\section*{Why are the scattering states orthonormal, and when are they complete?}

\textbf{Question.} I define the stationary scattering states of $H=H_0+V$ by the Lippmann--Schwinger equation. Each one is a plane wave plus a scattered wave, so why does the scattered wave not change the normalisation? And if the plane waves are complete by themselves, why do bound states have to be added to the scattering states? I would like a derivation in small steps, followed by numbers for an s-wave square well that models a CdSe quantum dot with one bound level.

\section*{Answer}

\textbf{Conventions and premises.} A spinless particle of mass $m$ moves in three dimensions, with $H_0=-\hbar^2\nabla^2/2m$ and a real, bounded potential $V(\mathbf r)$ that vanishes for $r>R$. Plane waves have the energy $E_k=\hbar^2k^2/2m$ and the normalisation
\begin{equation}
\langle\mathbf r|\mathbf k\rangle=e^{i\mathbf k\cdot\mathbf r},\qquad
\langle\mathbf k'|\mathbf k\rangle=(2\pi)^3\delta(\mathbf k-\mathbf k'),\qquad
\int\frac{d^3k}{(2\pi)^3}|\mathbf k\rangle\langle\mathbf k|=1 .
\end{equation}
The resolvents are $G_0(z)=(z-H_0)^{-1}$ and $G(z)=(z-H)^{-1}$. Call a function localised if it is square integrable and vanishes outside some sphere.

For such a potential we use four standard theorems.
\begin{itemize}
\item $H$ is self-adjoint, so that $G(z)^\dagger=G(z^*)$.
\item Its spectrum consists of the half-line $E\ge0$ and finitely many negative eigenvalues $E_b$. The bound states $|b\rangle$ decay exponentially and can be chosen orthonormal.
\item No eigenvalue is positive (Kato's theorem).
\item Between localised functions, $G(E\pm i\eta)$ has limits $G^\pm(E)$ as $\eta\to0^+$, continuous for $E>0$, and so has $G_0$ (the limiting absorption principle).
\end{itemize}
We add the premise that $H\psi=0$ has no nonzero solution that vanishes at infinity. This excludes a bound state or resonance at threshold, and by the Jensen--Kato theorem the matrix elements of $G(z)$ between localised functions then stay bounded near $z=0$.

\subsection*{Problem 1. Solving the Lippmann--Schwinger equation}

The scattering states are defined by
\begin{equation}\label{ls}
|\psi_{\mathbf k}^\pm\rangle=|\mathbf k\rangle+G_0^\pm(E_k)V|\psi_{\mathbf k}^\pm\rangle,\qquad
\langle\mathbf r|G_0^\pm(E_k)|\mathbf r'\rangle=-\frac{m}{2\pi\hbar^2}\frac{e^{\pm ik|\mathbf r-\mathbf r'|}}{|\mathbf r-\mathbf r'|}.
\end{equation}
Express them through the full resolvent.

\textbf{Solution.} Multiply $(z-H_0)-(z-H)=V$ by $G_0$ on one side and by $G$ on the other. The two possible orders give
\begin{equation}\label{res}
G=(1+GV)G_0=G_0(1+VG).
\end{equation}
It follows that $(1-G_0V)(1+GV)=1+(G-G_0-G_0VG)V=1$, and likewise for the reversed product. Since $V$ turns a bounded function into a localised one, we may let $z\to E_k\pm i0$. Equation \eqref{ls} reads $(1-G_0^\pm V)|\psi_{\mathbf k}^\pm\rangle=|\mathbf k\rangle$, so
\begin{equation}\label{sol}
|\psi_{\mathbf k}^\pm\rangle=\bigl[1+G^\pm(E_k)V\bigr]|\mathbf k\rangle .
\end{equation}
Applying $E_k-H_0$ to \eqref{ls} shows that $H|\psi_{\mathbf k}^\pm\rangle=E_k|\psi_{\mathbf k}^\pm\rangle$. We inverted $1-G_0V$ without expanding in powers of $V$, so convergence of the Born series is not among the premises.

\subsection*{Problem 2. Orthonormality}

Compute $\langle\psi_{\mathbf k'}^\pm|\psi_{\mathbf k}^\pm\rangle$, with the same sign in bra and ket, as a distribution in $\mathbf k'$.

\textbf{Solution.} Write $E=E_k$, $E'=E_{k'}$ and $t=\langle\mathbf k'|V|\psi_{\mathbf k}^\pm\rangle$. As the Fourier transform of a localised function, $t$ is smooth in $\mathbf k'$. Use the adjoint of \eqref{sol} for the bra, keeping $\eta$ finite for the moment. The resolvent then acts on an eigenfunction of $H$ and becomes a number:
\begin{equation}
\langle\mathbf k'|\bigl[1+VG(E'\mp i\eta)\bigr]|\psi_{\mathbf k}^\pm\rangle
=\langle\mathbf k'|\psi_{\mathbf k}^\pm\rangle-\frac{t}{E-E'\pm i\eta}.
\end{equation}
In the first term use \eqref{ls} for the ket, and let $G_0$ act to the left on the plane wave:
\begin{equation}
\langle\mathbf k'|\psi_{\mathbf k}^\pm\rangle=(2\pi)^3\delta(\mathbf k-\mathbf k')+\frac{t}{E-E'\pm i0}.
\end{equation}
As $\eta\to0^+$ the two terms containing $t$ become the same distribution with opposite signs. Their principal values cancel, and so do their delta functions at $E=E'$, leaving
\begin{equation}\label{on}
\langle\psi_{\mathbf k'}^\pm|\psi_{\mathbf k}^\pm\rangle=(2\pi)^3\delta(\mathbf k-\mathbf k').
\end{equation}
This answers the first question: the overlap of the two scattered waves is cancelled by their interference with the plane waves.

\subsection*{Problem 3. Orthogonality to the bound states}

Show that each scattering state is orthogonal to each bound state.

\textbf{Solution.} The overlap converges because the bound state decays exponentially. From \eqref{sol} and $\langle b|G(z)=\langle b|/(z-E_b)$,
\begin{equation}
\langle b|\psi_{\mathbf k}^\pm\rangle=\langle b|\mathbf k\rangle+\frac{\langle b|V|\mathbf k\rangle}{E_k-E_b},
\end{equation}
where the denominator is positive and needs no $i0$. Now put $V=H-H_0$, with $H$ acting to the left and $H_0$ to the right. This gives $\langle b|V|\mathbf k\rangle=(E_b-E_k)\langle b|\mathbf k\rangle$, and therefore
\begin{equation}\label{bo}
\langle b|\psi_{\mathbf k}^\pm\rangle=0 .
\end{equation}

\subsection*{Problem 4. The jump of the resolvent}

Express $G^+(E)-G^-(E)$ for $E>0$ through the scattering states.

\textbf{Solution.} For nonreal $z$ we have $G(z)-G(z^*)=(z^*-z)G(z)G(z^*)$, and the same for $G_0$. Insert the first form of \eqref{res} for $G(z)$ and the second for $G(z^*)$. The two free resolvents then stand side by side and combine into their difference:
\begin{equation}\label{diff}
G(z)-G(z^*)=\bigl[1+G(z)V\bigr]\bigl[G_0(z)-G_0(z^*)\bigr]\bigl[1+VG(z^*)\bigr].
\end{equation}
Take matrix elements between localised functions and let $z\to E+i0$. The factor $1+VG(z^*)$ maps localised functions to localised functions, so the limit can be taken in each factor. The Sokhotski--Plemelj formula gives for the middle one
\begin{equation}
G_0^+(E)-G_0^-(E)=-2\pi i\int\frac{d^3k}{(2\pi)^3}\,\delta(E-E_k)\,|\mathbf k\rangle\langle\mathbf k| .
\end{equation}
The delta function sets $E=E_k$ in the outer factors, which by \eqref{sol} turn $|\mathbf k\rangle\langle\mathbf k|$ into $|\psi_{\mathbf k}^+\rangle\langle\psi_{\mathbf k}^+|$.

Exchanging $z$ and $z^*$ in \eqref{diff} reverses the sign of both differences. The identity therefore holds with $z$ and $z^*$ exchanged in the outer factors alone, and these then produce $\psi^-$. For either sign,
\begin{equation}\label{jump}
G^+(E)-G^-(E)=-2\pi i\int\frac{d^3k}{(2\pi)^3}\,\delta(E-E_k)\,|\psi_{\mathbf k}^\pm\rangle\langle\psi_{\mathbf k}^\pm| .
\end{equation}

\subsection*{Problem 5. Completeness}

Let $C_\Lambda$ be the circle $|z|=\Lambda$, run counterclockwise from $\Lambda+i0$ to $\Lambda-i0$, with $\Lambda$ larger than every $|E_b|$. Evaluate the integral of $G(z)$ along it in two ways.

\textbf{Solution.} For real $\lambda$, the integral of $1/(z-\lambda)$ along the circle is $2\pi i$ if $|\lambda|<\Lambda$ and zero if $|\lambda|>\Lambda$. Since $\Lambda$ is not an eigenvalue, the spectral theorem gives
\begin{equation}
\frac1{2\pi i}\int_{C_\Lambda}G(z)\,dz=\Theta(\Lambda-H),
\end{equation}
the projector onto energies below $\Lambda$. Applied to any normalisable state, it tends to the identity as $\Lambda\to\infty$.

For the second evaluation take matrix elements between localised functions, which are analytic off the spectrum, and shrink the contour onto the spectrum. Each negative eigenvalue is a simple pole whose residue is the projector onto its eigenspace. The rest of the contour runs from $\Lambda$ to $0$ above the cut, round the origin, and back to $\Lambda$ below the cut. The small circle round the origin contributes nothing in the limit, because the integrand is bounded there. Hence
\begin{equation}\label{cut}
\begin{aligned}
\Theta(\Lambda-H)&=\sum_b|b\rangle\langle b|-\frac1{2\pi i}\int_0^\Lambda\bigl[G^+(E)-G^-(E)\bigr]dE\\
&=\sum_b|b\rangle\langle b|+\int_{E_k<\Lambda}\frac{d^3k}{(2\pi)^3}|\psi_{\mathbf k}^\pm\rangle\langle\psi_{\mathbf k}^\pm| ,
\end{aligned}
\end{equation}
where the second line uses \eqref{jump}. Letting $\Lambda\to\infty$ gives the completeness relation
\begin{equation}\label{comp}
\boxed{\;\sum_b|b\rangle\langle b|+\int\frac{d^3k}{(2\pi)^3}|\psi_{\mathbf k}^\pm\rangle\langle\psi_{\mathbf k}^\pm|=1\;}
\end{equation}
Localised functions are dense, so it extends to all square-integrable states. The bound states together with the $\psi^+$ form one complete orthonormal set, and together with the $\psi^-$ they form another.

\subsection*{Problem 6. Plane waves versus scattering states}

Is the map $|\mathbf k\rangle\mapsto|\psi_{\mathbf k}^\pm\rangle$ unitary?

\textbf{Solution.} Define the M\o ller operators and the bound-state projector by
\begin{equation}
\Omega_\pm=\int\frac{d^3k}{(2\pi)^3}|\psi_{\mathbf k}^\pm\rangle\langle\mathbf k|,\qquad \Pi=\sum_b|b\rangle\langle b| .
\end{equation}
Equations \eqref{on}, \eqref{bo} and \eqref{comp} become, in that order,
\begin{equation}
\Omega_\pm^\dagger\Omega_\pm=1,\qquad \Pi\,\Omega_\pm=0,\qquad \Omega_\pm\Omega_\pm^\dagger=1-\Pi .
\end{equation}
This answers the second question: the map preserves norms, but its range is the subspace orthogonal to the bound states. It is unitary when there is no bound state, and not otherwise. Both signs have the same range, so $S=\Omega_-^\dagger\Omega_+$ is unitary in either case: $S^\dagger S=\Omega_+^\dagger(1-\Pi)\Omega_+=1$, and likewise $SS^\dagger=1$.

\subsection*{Problem 7. Reduction to the s wave}

For a central potential, find the radial form of \eqref{on} and \eqref{comp}.

\textbf{Solution.} Let $u_k(r)$ be the real s-wave radial solution with $u_k(0)=0$ and $u_k=\sin(kr+\delta_0)$ for $r>R$, where $\delta_0$ is the phase shift. Averaged over the directions of $\mathbf k$, the plane wave becomes $\sin(kr)/kr$. The scattered part of $\psi^+$ is outgoing, so the coefficient of $e^{-ikr}$ must remain that of the plane wave. This fixes the average of $\psi_{\mathbf k}^+$ as $e^{i\delta_0}u_k(r)/kr$.

Averaging \eqref{on} over both directions turns its right side into $2\pi^2\delta(k-k')/k^2$. The volume integral on the left supplies a factor $4\pi$, so
\begin{equation}\label{ron}
\int_0^\infty u_{k'}u_k\,dr=\frac\pi2\,\delta(k-k').
\end{equation}
Now take a normalised spherical state $f=w(r)/(\sqrt{4\pi}\,r)$ with real $w$, and write the bound s states in the same way with $u_b$ in place of $w$. Bound states of higher angular momentum are orthogonal to $f$. The continuum amplitude is
\begin{equation}
\langle\psi_{\mathbf k}^+|f\rangle=\frac{\sqrt{4\pi}}{k}\,e^{-i\delta_0}\int_0^\infty u_kw\,dr .
\end{equation}
With $d^3k=4\pi k^2dk$, the expectation value of \eqref{comp} becomes
\begin{equation}\label{pars}
\sum_b\Bigl(\int_0^\infty u_bw\,dr\Bigr)^2+\frac2\pi\int_0^\infty dk\,\Bigl(\int_0^\infty u_kw\,dr\Bigr)^2=1 .
\end{equation}

\subsection*{Problem 8. The square well}

Let $V=-V_0$ for $r<R$, with $V_0>0$. Find the depths that give one bound level, construct the s states, and check their orthogonality by direct integration.

\textbf{Solution.} Introduce
\begin{equation}
E_R=\frac{\hbar^2}{2mR^2},\quad s=\frac rR,\quad x=kR,\quad x_0^2=\frac{V_0}{E_R},\quad y=\sqrt{x^2+x_0^2}.
\end{equation}
As the well deepens, each new level enters at zero energy. There the interior solution of angular momentum $l$, the spherical Bessel function $j_l(x_0s)$, must join $s^{-l-1}$, which requires
\begin{equation}
x_0j_l'(x_0)+(l+1)j_l(x_0)=0 .
\end{equation}
This is $\cos x_0=0$ for $l=0$ and $\sin x_0=0$ for $l=1$; higher $l$ bind later because their centrifugal term is larger. For $\pi/2<x_0<\pi$ there is thus one bound level, an s level, and the threshold premise holds.

The bound state is $u_b=B\sin ps$ inside and $B\sin p\;e^{-\kappa(s-1)}$ outside, with $p^2+\kappa^2=x_0^2$ and $E_b=-\kappa^2E_R$. Matching the slopes gives $p\cot p=-\kappa$, that is
\begin{equation}\label{level}
p=x_0\sin p,\qquad \pi/2<p<\pi .
\end{equation}
With these relations the normalisation integral is
\begin{equation}
RB^2\Bigl[\frac12-\frac{\sin2p}{4p}+\frac{\sin^2p}{2\kappa}\Bigr]=RB^2\,\frac{1+\kappa}{2\kappa}=1 .
\end{equation}
The continuum state is $u_k=A\sin ys$ inside. With $\phi=x+\delta_0$, matching at $s=1$ gives
\begin{equation}\label{match}
A\sin y=\sin\phi,\qquad Ay\cos y=x\cos\phi,\qquad A^2=\frac{x^2}{x^2+x_0^2\cos^2y}.
\end{equation}
The interior overlaps follow from
\begin{equation}
J(p,y)=\int_0^1\sin ps\,\sin ys\,ds=\frac{p\cos p\sin y-y\sin p\cos y}{y^2-p^2}.
\end{equation}
Since $y^2-p^2=x^2+\kappa^2$, the two parts of the bound--continuum overlap are
\begin{equation}
\begin{aligned}
\int_0^1u_bu_k\,ds&=-AB\sin p\,\frac{\kappa\sin y+y\cos y}{x^2+\kappa^2},\\
\int_1^\infty u_bu_k\,ds&=B\sin p\,\frac{\kappa\sin\phi+x\cos\phi}{x^2+\kappa^2}.
\end{aligned}
\end{equation}
They cancel by \eqref{match}, as \eqref{bo} demands. For two continuum states let primes mark the quantities belonging to $k'$. With a convergence factor $e^{-\eta(s-1)}$ and $\eta\to0^+$,
\begin{equation}
\int_1^\infty u_{k'}u_k\,ds=\frac\pi2\delta(x-x')-\frac{\sin(\phi-\phi')}{2(x-x')}+\frac{\sin(\phi+\phi')}{2(x+x')}.
\end{equation}
By \eqref{match} the last two terms equal $-AA'J(y',y)$ and cancel the interior part. Multiplying by $R$ reproduces \eqref{ron}.

\subsection*{Problem 9. A model CdSe dot}

Model a dot of 1000 CdSe formula units as a spherical well of the same volume. Use the compiled wurtzite lattice constants $a=4.2985$~\AA\ and $c=7.0152$~\AA\ (PVEducation). Assume a depth $V_0=0.4$~eV and an electron effective mass $m=0.1\,m_e$, the same inside and outside; the energies and probabilities below belong to this model.

An electron is prepared in the ground state of a hard-walled sphere, $w=\sqrt{2/R}\,\sin\pi s$ for $s<1$ and zero outside, and the wall is suddenly lowered to the finite step. Find the probabilities that the electron is bound and unbound, and the mean energy of the unbound part.

\textbf{Solution.} The hexagonal wurtzite cell holds two formula units, so each occupies $\sqrt3\,a^2c/4=56.1$~\AA$^3$. Then $R=2.38$~nm, $E_R=67.5$~meV and $x_0=2.43$, which lies between $\pi/2$ and $\pi$. Equation \eqref{level} gives $p=2.10$ and $\kappa=1.23$, so the single level lies at $E_b=-102$~meV.

Both overlaps with $w$ follow from $J(\pi,y)=\pi\sin y/(\pi^2-y^2)$. The bound term of \eqref{pars} is
\begin{equation}
P_b=2RB^2J(\pi,p)^2=\frac{4\pi^2\kappa\,p^2}{(1+\kappa)\,x_0^2\,(\pi^2-p^2)^2}=0.5443.
\end{equation}
The continuum term is $P_c=\int_0^\infty\rho(x)\,dx$, with
\begin{equation}\label{rho}
\rho(x)=\frac4\pi A^2J(\pi,y)^2=\frac{4\pi x^2\sin^2y}{(x^2+x_0^2\cos^2y)(\pi^2-y^2)^2},
\end{equation}
whose singularity at $y=\pi$ is removable. Numerical integration gives $P_c=0.4557$, so $P_b+P_c=1.0000$, in agreement with \eqref{comp}. Plane waves in place of the scattering states correspond to $x_0=0$ in \eqref{rho} and carry unit weight by themselves. Adding the bound state to them would count its weight twice and give 1.5443.

Compared with the plane waves ($x_0=0$), the scattering states of the dot ($x_0=2.43$) carry visibly less of the same initial state $w$, as the plot of $\rho(x)$ against $x=kR$ shows. The area under the plane-wave curve is one, while that under the curve for the dot is only $P_c=0.4557$. The missing area is the weight $P_b=0.5443$ of the bound level.

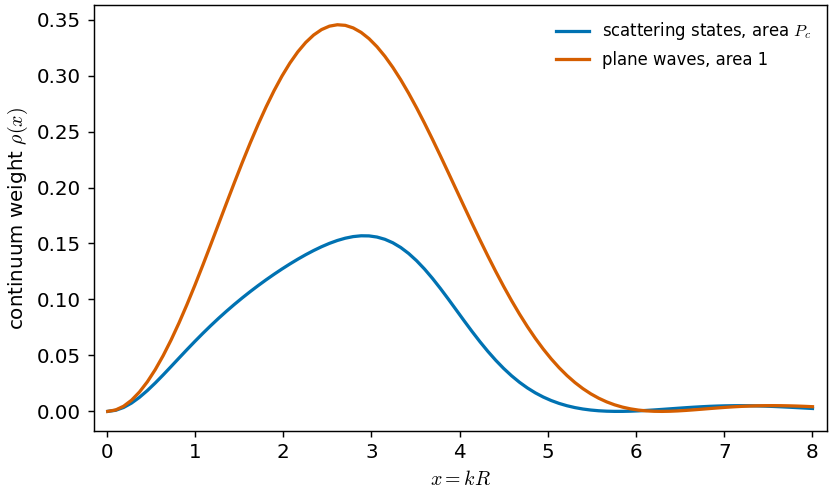

The mean energy, computed from the kinetic and potential energy of $w$, is $\langle H\rangle=\pi^2E_R-V_0=267$~meV. Expanding in the eigenstates gives the same quantity as
\begin{equation}
\langle H\rangle=P_bE_b+E_R\int_0^\infty x^2\rho(x)\,dx .
\end{equation}
The unbound part therefore has the mean energy $(\langle H\rangle-P_bE_b)/P_c=707$~meV.

\subsection*{Problem 10. The contour integral for the dot}

For the same initial state, compute $\langle f|G(z)|f\rangle$ without using the scattering states, and test \eqref{cut} at finite $\Lambda$.

\textbf{Solution.} Put $z=E_Rx^2$ with $\operatorname{Im}x>0$, and write $E_RG(z)f=\chi/(\sqrt{4\pi}\,r)$. Inside the dot $d^2\chi/ds^2+y^2\chi=w$, and outside $\chi$ is proportional to the decaying function $e^{ixs}$. The solution with $\chi(0)=0$ and $d\chi/ds=ix\chi$ at $s=1$ is, for $s<1$,
\begin{equation}
\chi=\frac{\sqrt{2/R}}{y^2-\pi^2}\Bigl[\sin\pi s+\frac{\pi\sin ys}{y\cos y-ix\sin y}\Bigr].
\end{equation}
Its overlap with $w$ is
\begin{equation}\label{gff}
E_R\langle f|G(z)|f\rangle=\frac1{y^2-\pi^2}-\frac{2\pi^2\sin y}{(y^2-\pi^2)^2\,(y\cos y-ix\sin y)}.
\end{equation}
The last factor of the denominator vanishes at $x=i\kappa$, $y=p$, which is the pole $z=E_b$, and the residue of $\langle f|G|f\rangle$ there is $P_b$. For real $x>0$ the imaginary part of \eqref{gff}, together with $dE=2E_Rx\,dx$, gives
\begin{equation}
-\frac1\pi\operatorname{Im}\langle f|G^+(E)|f\rangle\,dE=\rho(x)\,dx ,
\end{equation}
as \eqref{jump} requires. By \eqref{cut}, the probability of an energy below $\Lambda$ is $W(\Lambda)=P_b+\int_0^X\rho\,dx$ with $X=\sqrt{\Lambda/E_R}$, which takes the values
\begin{equation}
\begin{array}{c|cccc}
\Lambda\ (\mathrm{eV}) & 0.2 & 0.5 & 1 & 5\\ \hline
W(\Lambda) & 0.6333 & 0.7704 & 0.9302 & 0.9971
\end{array}
\end{equation}
Integrating $\langle f|G(z)|f\rangle/2\pi i$ from \eqref{gff} numerically along the circle of radius 1~eV gives 0.9302, equal to the entry in the table. As the circle grows the integral tends to one, of which the pole of the bound level supplies 0.5443 and the cut of the scattering states 0.4557.